## Oscillation of a stretching silicon nanobeam

**Problem.** A rectangular Si beam lies along [100], is clamped at both ends and has no residual stress.

- Length $L$ = 2 µm, thickness $h$ = 50 nm, uniform width $w$.
- $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa (compiled values, Oses 2018).
- Assumed model density $\rho$ = 2300 kg/m³.

The midpoint is released from rest at $x=A$ = 50 nm, along the thickness. Find the period, and compare the frequency with its first-order amplitude formula.

**Premises.** No damping; small slopes; bending plus uniform axial strain; one assumed shape, $x(t)\,\phi(s)$ with $\phi=\tfrac12[1-\cos(2\pi s/L)]$. Both $\phi$ and $\phi'$ vanish at the clamps.

### Equation of motion

Zero lateral stress gives Young's modulus along [100]:

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}$$

Thus $E$ = 130 GPa.

The shape integrals over the length are

$$\int\phi^2ds=\frac{3L}{8},\quad \int\phi'^2ds=\frac{\pi^2}{2L},\quad \int\phi''^2ds=\frac{2\pi^4}{L^3}.$$

The axial strain is $\varepsilon=\frac{x^2}{2L}\int\phi'^2ds=\pi^2x^2/(4L^2)$. With second moment of area $wh^3/12$, the energies are

$$E_{\rm kin}=\frac{3}{16}\rho whL\,\dot x^2,\qquad U=\frac{\pi^4Ewh^3}{12L^3}x^2+\frac{\pi^4Ewh}{32L^3}x^4.$$

Lagrange's equation gives $\ddot x+ax+bx^3=0$, where

$$a=\frac{4\pi^4Eh^2}{9\rho L^4},\qquad b=\frac{\pi^4E}{3\rho L^4}.$$

The width cancels. Numerically, $a$ = 3.82 × 10¹⁷ s⁻² and $b$ = 1.15 × 10³² m⁻² s⁻².

### Elliptic solution

Convention: $k$ is the modulus, and $\operatorname{cn}(u,k)=\cos\varphi$ with

$$u=\int_0^\varphi\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad K(k)=u(\varphi=\pi/2).$$

Since $d\varphi/du=\sqrt{1-k^2\sin^2\varphi}$, differentiating twice gives

$$\operatorname{cn}''=-(1-2k^2)\operatorname{cn}-2k^2\operatorname{cn}^3.$$

Insert $x=A\operatorname{cn}(Wt,k)$ and match powers of cn:

$$W^2(1-2k^2)=a,\qquad 2k^2W^2=bA^2.$$

Adding these,

$$W^2=a+bA^2,\qquad k^2=\frac{bA^2}{2W^2}.$$

The initial conditions $x(0)=A$, $\dot x(0)=0$ hold, so this is the motion. A quarter of a cycle advances $\varphi$ by $\pi/2$, hence

$$\frac{T}{4}=\frac{K(k)}{W}.$$

### Numbers

- $bA^2/a$ = 0.750
- $W$ = 8.18 × 10⁸ s⁻¹
- $k^2$ = 0.214, $K(k)$ = 1.667
- **$T$ = 8.15 ns, $f=1/T$ = 123 MHz**

### Limits

For $a>0$ and $bA^2\ll a$, use $K=\frac{\pi}{2}(1+k^2/4+\dots)$ and $k^2\simeq bA^2/(2a)$:

$$\omega=\frac{\pi}{2}\,\frac{W}{K}\simeq\sqrt a\left(1+\frac{bA^2}{2a}-\frac{bA^2}{8a}\right)=\sqrt a\left(1+\frac{3bA^2}{8a}\right).$$

The zero-amplitude frequency $\sqrt a/2\pi$ is 98.4 MHz. At the given $A$ the first-order formula yields 126 MHz, which is 2.78 % above the elliptic result.

The oscillation frequency is plotted against the amplitude $A$ for the elliptic solution and the first-order formula, with $L$ = 2 µm, $h$ = 50 nm, $E$ = 130 GPa and $\rho$ = 2300 kg/m³ held fixed. Both curves start from the zero-amplitude frequency and rise with $A$, but the first-order formula climbs faster, and its excess is much larger at twice the given amplitude than at the marked value.

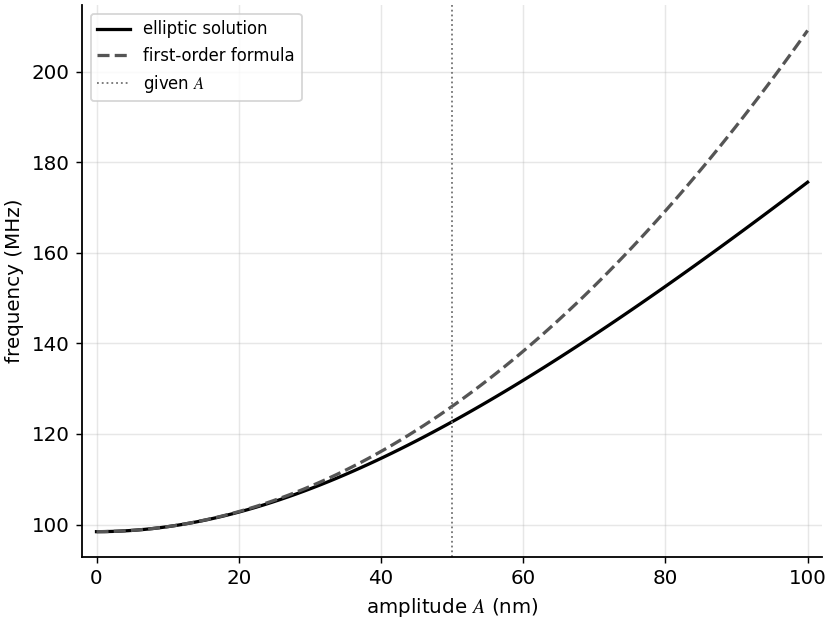

For pure quartic motion, $a=0$: then $k^2=1/2$ and $T/4=K(1/\sqrt2)/(\sqrt b\,A)$, so the period is inversely proportional to amplitude.